# Cyclotron mass from the orbit area

## Statement

An electron of charge $-e$, with $e>0$, moves in a band $E(\mathbf k)$ in a uniform static magnetic field $\mathbf B=B\hat{\mathbf z}$, with $B>0$. Its orbit in $\mathbf k$-space lies in a plane of constant $k_z$ on a contour of constant energy. Let this contour be closed and enclose the area $A(E,k_z)$. The orbital angular frequency is

$$
\omega_c=\frac{eB}{m_c},\qquad
m_c(E,k_z)=\frac{\hbar^2}{2\pi}\left(\frac{\partial A}{\partial E}\right)_{k_z}.
$$

The mass $m_c$ is the cyclotron mass. It is positive if energy increases outward across the contour and negative if energy decreases outward. A positive $\omega_c$ means a counterclockwise orbit in the $(k_x,k_y)$ plane, seen with $\mathbf B$ pointing at the viewer.

Two special cases follow:

- For an isotropic band $E=\varepsilon(k)$, $m_c=\hbar k/v$, where $v=\hbar^{-1}d\varepsilon/dk$. This ratio of crystal momentum to velocity is called the momentum mass.
- For a two-dimensional Dirac cone of speed $v_D$, $m_c=E/v_D^2$, with $E$ measured from the Dirac point.

## Premises and conventions

1. The wave vector and the velocity obey the semiclassical equations
$$
\hbar\frac{d\mathbf k}{dt}=-e\,\mathbf v\times\mathbf B,\qquad
\mathbf v=\frac1\hbar\nabla_{\mathbf k}E .
$$
There is no electric field and no scattering. Berry-curvature terms and a magnetic-moment correction to the energy are left out of the model.
2. The function $E(\mathbf k)$ is twice continuously differentiable near the contour.
3. The contour is a simple closed curve of finite length. The in-plane gradient $\nabla_\perp E=(\partial E/\partial k_x,\partial E/\partial k_y)$ vanishes nowhere on it.

The outward unit normal of the contour in its plane is $\hat{\mathbf n}$, and $\hat{\mathbf t}=\hat{\mathbf z}\times\hat{\mathbf n}$ is the counterclockwise unit tangent. Since the gradient is normal to a contour and does not vanish,

$$
\nabla_\perp E=\sigma\,|\nabla_\perp E|\,\hat{\mathbf n},
$$

where $\sigma=+1$ or $\sigma=-1$ is the same all along the curve. The value $\sigma=+1$ belongs to energy increasing outward.

In a two-dimensional crystal normal to $\mathbf B$ there is no $k_z$, and the partial derivative of $A$ becomes $dA/dE$.

## Proof

### Step 1: the orbit is an energy contour

The chain rule and the equations of motion give

$$
\frac{dE}{dt}=\nabla_{\mathbf k}E\cdot\frac{d\mathbf k}{dt}
=\hbar\mathbf v\cdot\left(-\frac e\hbar\,\mathbf v\times\mathbf B\right)=0,
$$

because $\mathbf v\times\mathbf B$ is perpendicular to $\mathbf v$. It is also perpendicular to $\mathbf B$, so $dk_z/dt=0$. Both $E$ and $k_z$ are therefore conserved, and the point $\mathbf k(t)$ stays on the contour.

### Step 2: the period is a contour integral

The component of $\mathbf v$ along $\mathbf B$ drops out of the cross product. Hence

$$
\frac{d\mathbf k}{dt}
=-\frac{eB}{\hbar^2}\,\nabla_\perp E\times\hat{\mathbf z}
=-\frac{\sigma eB}{\hbar^2}|\nabla_\perp E|\,\hat{\mathbf n}\times\hat{\mathbf z}
=\frac{\sigma eB}{\hbar^2}|\nabla_\perp E|\,\hat{\mathbf t},
$$

where the last equality uses $\hat{\mathbf n}\times\hat{\mathbf z}=-\hat{\mathbf t}$. The motion is counterclockwise for $\sigma=+1$ and clockwise for $\sigma=-1$.

The speed along the contour is $eB|\nabla_\perp E|/\hbar^2$. By continuity it has a positive minimum on the closed curve, so the point completes a circuit in a finite time. With $d\ell$ the element of arc length in $\mathbf k$-space, this time is

$$
T=\oint\frac{d\ell}{|d\mathbf k/dt|}
=\frac{\hbar^2}{eB}\oint\frac{d\ell}{|\nabla_\perp E|}.
$$

### Step 3: the same integral is an area derivative

Carry each point of the contour to neighbouring energies by the in-plane flow

$$
\frac{\partial\mathbf k}{\partial E'}=\mathbf a,\qquad
\mathbf a=\frac{\nabla_\perp E}{|\nabla_\perp E|^2}.
$$

Along this flow the band energy changes at the rate $\nabla_\perp E\cdot\mathbf a=1$. A point that starts on the contour of energy $E$ therefore reaches the contour of energy $E'$ when the flow parameter reaches $E'$. This gives a family of closed curves $\mathbf k(s,E')$, with $s$ running counterclockwise around each curve.

By Green's theorem the enclosed area is

$$
A=\frac12\oint\left(k_x\frac{\partial k_y}{\partial s}-k_y\frac{\partial k_x}{\partial s}\right)ds .
$$

Differentiation with respect to energy at fixed $k_z$ gives

$$
\frac{\partial A}{\partial E}=\frac12\oint\left(
a_x\frac{\partial k_y}{\partial s}+k_x\frac{\partial a_y}{\partial s}
-a_y\frac{\partial k_x}{\partial s}-k_y\frac{\partial a_x}{\partial s}\right)ds .
$$

Integrate the second and fourth terms by parts. The boundary terms cancel because the curve is closed. The second term becomes $-a_y\,\partial k_x/\partial s$ and the fourth becomes $+a_x\,\partial k_y/\partial s$, so that

$$
\frac{\partial A}{\partial E}
=\oint\left(a_x\frac{\partial k_y}{\partial s}-a_y\frac{\partial k_x}{\partial s}\right)ds .
$$

Since $\partial\mathbf k/\partial s\,ds=\hat{\mathbf t}\,d\ell$ and $\hat{\mathbf n}=(t_y,-t_x)$, the integrand is $\mathbf a\cdot\hat{\mathbf n}\,d\ell$. Inserting $\mathbf a=\sigma\hat{\mathbf n}/|\nabla_\perp E|$ yields

$$
\frac{\partial A}{\partial E}=\sigma\oint\frac{d\ell}{|\nabla_\perp E|}.
$$

### Step 4: the frequency

Multiply the last result by $\sigma$, use $\sigma^2=1$, and insert it into the period:

$$
T=\frac{\hbar^2}{eB}\,\sigma\,\frac{\partial A}{\partial E}.
$$

The signed angular frequency is $\omega_c=2\pi\sigma/T$, because $\sigma$ gives the sense of rotation. Therefore

$$
\omega_c=\frac{2\pi eB}{\hbar^2\,\partial A/\partial E}=\frac{eB}{m_c},
\qquad m_c=\frac{\hbar^2}{2\pi}\frac{\partial A}{\partial E}.
$$

This proves the statement. Since $m_c$ does not contain $B$, the frequency at fixed $E$ and $k_z$ is proportional to the field.

## The cyclotron mass as an angular average

Choose an origin inside the contour and let $\kappa$ and $\varphi$ be polar coordinates in its plane. Suppose that each ray from the origin meets the contour once, at $\kappa(\varphi,E)$, and that $\partial E/\partial\kappa\neq0$ there. The area is

$$
A=\frac12\int_0^{2\pi}\kappa(\varphi,E)^2\,d\varphi .
$$

At fixed angle, $\partial\kappa/\partial E=1/(\partial E/\partial\kappa)=1/(\hbar v_r)$, where $v_r$ is the radial component of the velocity. Differentiating the area gives

$$
m_c=\frac{1}{2\pi}\int_0^{2\pi}\frac{\hbar\kappa}{v_r}\,d\varphi .
$$

The cyclotron mass is thus the average over the polar angle of the local ratio $\hbar\kappa/v_r$.

**Warped model band.** Let $m_0>0$ and $|w|<1$, and take the band, away from the origin, as

$$
E=\frac{\hbar^2\kappa^2}{2m_0}(1+w\cos3\varphi).
$$

Its radial velocity is $v_r=\hbar\kappa(1+w\cos3\varphi)/m_0$, so

$$
m_c=\frac{m_0}{2\pi}\int_0^{2\pi}\frac{d\varphi}{1+w\cos3\varphi}.
$$

The variable $\psi=3\varphi$ covers three full periods, so the average equals that of $1/(1+w\cos\psi)$ over one period. With $u=\tan(\psi/2)$,

$$
\int_{-\pi}^{\pi}\frac{d\psi}{1+w\cos\psi}
=\int_{-\infty}^{\infty}\frac{2\,du}{(1+w)+(1-w)u^2}
=\frac{2\pi}{\sqrt{1-w^2}} .
$$

Hence $m_c=m_0/\sqrt{1-w^2}$. The inverse radial curvature mass is $\hbar^{-2}\partial^2E/\partial\kappa^2=(1+w\cos3\varphi)/m_0$, and its angular average is $1/m_0$. For $w\neq0$ the cyclotron mass therefore exceeds the mass $m_0$ obtained by averaging inverse curvature masses.

**Ellipsoidal band.** For positive principal masses and $\mathbf B$ along the third principal axis,

$$
E=\frac{\hbar^2}{2}\left(\frac{k_x^2}{m_x}+\frac{k_y^2}{m_y}+\frac{k_z^2}{m_z}\right).
$$

Set $E_\perp=E-\hbar^2k_z^2/(2m_z)>0$. The contour is an ellipse with semi-axes $\sqrt{2m_xE_\perp}/\hbar$ and $\sqrt{2m_yE_\perp}/\hbar$. Its area is $A=2\pi\sqrt{m_xm_y}\,E_\perp/\hbar^2$. Since $\partial E_\perp/\partial E=1$ at fixed $k_z$,

$$
m_c=\sqrt{m_xm_y}.
$$

The cyclotron mass is the geometric mean of the two principal masses normal to the field, on every slice with $E_\perp>0$.

## Isotropic bands

Let $E=\varepsilon(k)$ with $k=|\mathbf k|$ and $d\varepsilon/dk\neq0$ at the energy considered. On a slice with $|k_z|<k$ the contour is a circle of squared radius $k^2-k_z^2$, so

$$
A(E,k_z)=\pi\left[k(E)^2-k_z^2\right].
$$

The second term is constant in the derivative at fixed $k_z$. Hence

$$
m_c=\frac{\hbar^2}{2\pi}\,2\pi k\,\frac{dk}{dE}
=\hbar^2k\,\frac{1}{\hbar v}=\frac{\hbar k}{v}.
$$

Here $k$ is the length of the full wave vector. The result holds at $k_z=0$ and equally on every other slice with $|k_z|<k$.

The momentum mass is also one of the curvature masses. Differentiating $\varepsilon(k)$ twice gives

$$
\frac{1}{\hbar^2}\frac{\partial^2E}{\partial k_i\partial k_j}
=\frac{1}{\hbar^2}\left[
\frac{d^2\varepsilon}{dk^2}\,\hat k_i\hat k_j
+\frac1k\frac{d\varepsilon}{dk}\left(\delta_{ij}-\hat k_i\hat k_j\right)\right],
$$

where $\hat k_i=k_i/k$. The component transverse to $\mathbf k$ is $\hbar^{-2}k^{-1}d\varepsilon/dk=v/(\hbar k)=1/m_c$. For an isotropic band the cyclotron mass is therefore the transverse curvature mass, whereas the longitudinal one contains the second derivative of $\varepsilon$.

## Dirac bands

Consider the two-dimensional bands

$$
E=\pm\sqrt{\Delta^2+\hbar^2v_D^2k^2},\qquad \Delta\ge0,\quad k>0.
$$

Here $v_D>0$ is a band parameter, and energies are measured from the midpoint between the branches. For either sign,

$$
A=\pi k^2=\frac{\pi(E^2-\Delta^2)}{\hbar^2v_D^2},
\qquad
\frac{dA}{dE}=\frac{2\pi E}{\hbar^2v_D^2},
$$

and therefore

$$
m_c=\frac{E}{v_D^2}.
$$

The upper branch has a positive cyclotron mass and the lower branch a negative one.

Setting $\Delta=0$ gives the Dirac cone. Its upper branch is $E=\hbar v_Dk$ with $v=v_D$, so $E/v_D^2=\hbar k/v_D$ agrees with the isotropic formula. The longitudinal inverse curvature mass of this branch is zero, because $E$ is linear in $k$. Its transverse inverse curvature mass is $v_D/(\hbar k)$, which is the one that fixes the cyclotron frequency.

## Relation to the density of states and the carrier density

In a two-dimensional crystal with periodic boundary conditions, the number of wave vectors per unit sample area inside a contour is $A/(2\pi)^2$. Let there be $g$ identical pockets, with spin counted in $g$, each bounded at energy $E$ by one closed contour with $\sigma=+1$. Their density of states per unit area at zero field is

$$
D(E)=\frac{g}{4\pi^2}\frac{dA}{dE}=\frac{g\,m_c(E)}{2\pi\hbar^2}.
$$

The cyclotron mass is thus also the density-of-states mass of such a pocket.

For circular pockets filled at zero temperature from $k=0$ to $k_F$, the carrier density is

$$
n=\frac{g\,\pi k_F^2}{4\pi^2}=\frac{g\,k_F^2}{4\pi},
\qquad k_F=\sqrt{\frac{4\pi n}{g}} .
$$

On the upper branch of a Dirac cone this gives

$$
m_c(E_F)=\frac{\hbar}{v_D}\sqrt{\frac{4\pi n}{g}},
\qquad E_F=\hbar v_Dk_F .
$$

The cyclotron mass at the Fermi energy grows as the square root of the density.

## Numerical illustration: a Dirac-cone model of graphene

Take an electron density $n$ = 10¹² cm⁻² in a graphene sheet. The sheet is modelled by identical isotropic Dirac cones with an assumed speed $v_D$ = 10⁶ m/s and an assumed total degeneracy $g$ = 4, made up of two spins and two valleys. At zero temperature the lower branches are full, and the electrons counted by $n$ fill the upper branches up to $E_F$.

The Fermi wave vector and the Fermi energy are

- $k_F=\sqrt{4\pi n/g}$ = 0.177 nm⁻¹,
- $E_F=\hbar v_Dk_F$ = 117 meV.

The cyclotron mass at the Fermi energy follows as

- $m_c=\hbar k_F/v_D=E_F/v_D^2$ = 1.87 × 10⁻³² kg, or 0.0205 free-electron masses.

In a perpendicular field $B$ = 1 T, the semiclassical orbit at the Fermi energy has

- angular frequency $\omega_c=eB/m_c$ = 8.57 × 10¹² rad/s,
- period $T=2\pi/\omega_c$ = 0.733 ps.

The corresponding energy $\hbar\omega_c$ is 5.64 meV, which is smaller than $E_F$. These values belong to the model with the assumed speed and degeneracy.

The cyclotron mass at the Fermi energy, in units of the free-electron mass $m_e$, is plotted against the electron density, with $v_D$ = 10⁶ m/s and $g$ = 4 held fixed. It grows as $\sqrt n$, so the curve is steep at low density and flattens as the cones fill. The vertical line marks the density used above, $n$ = 10¹² cm⁻².

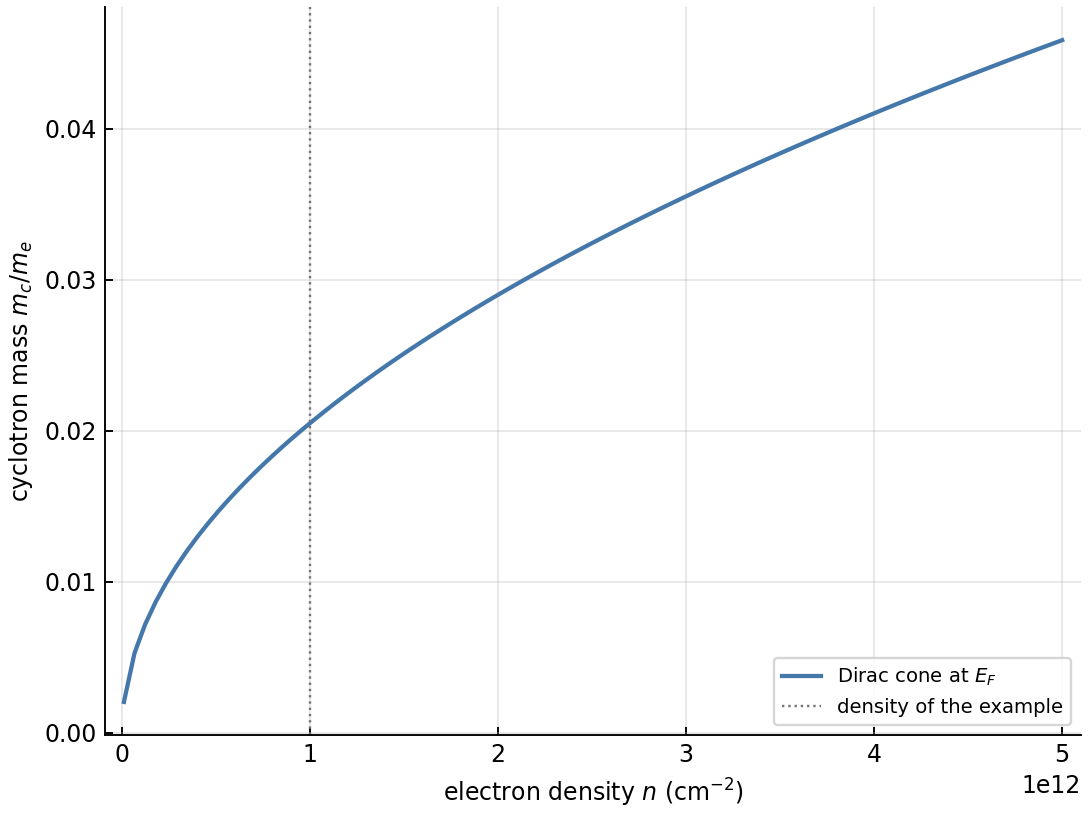

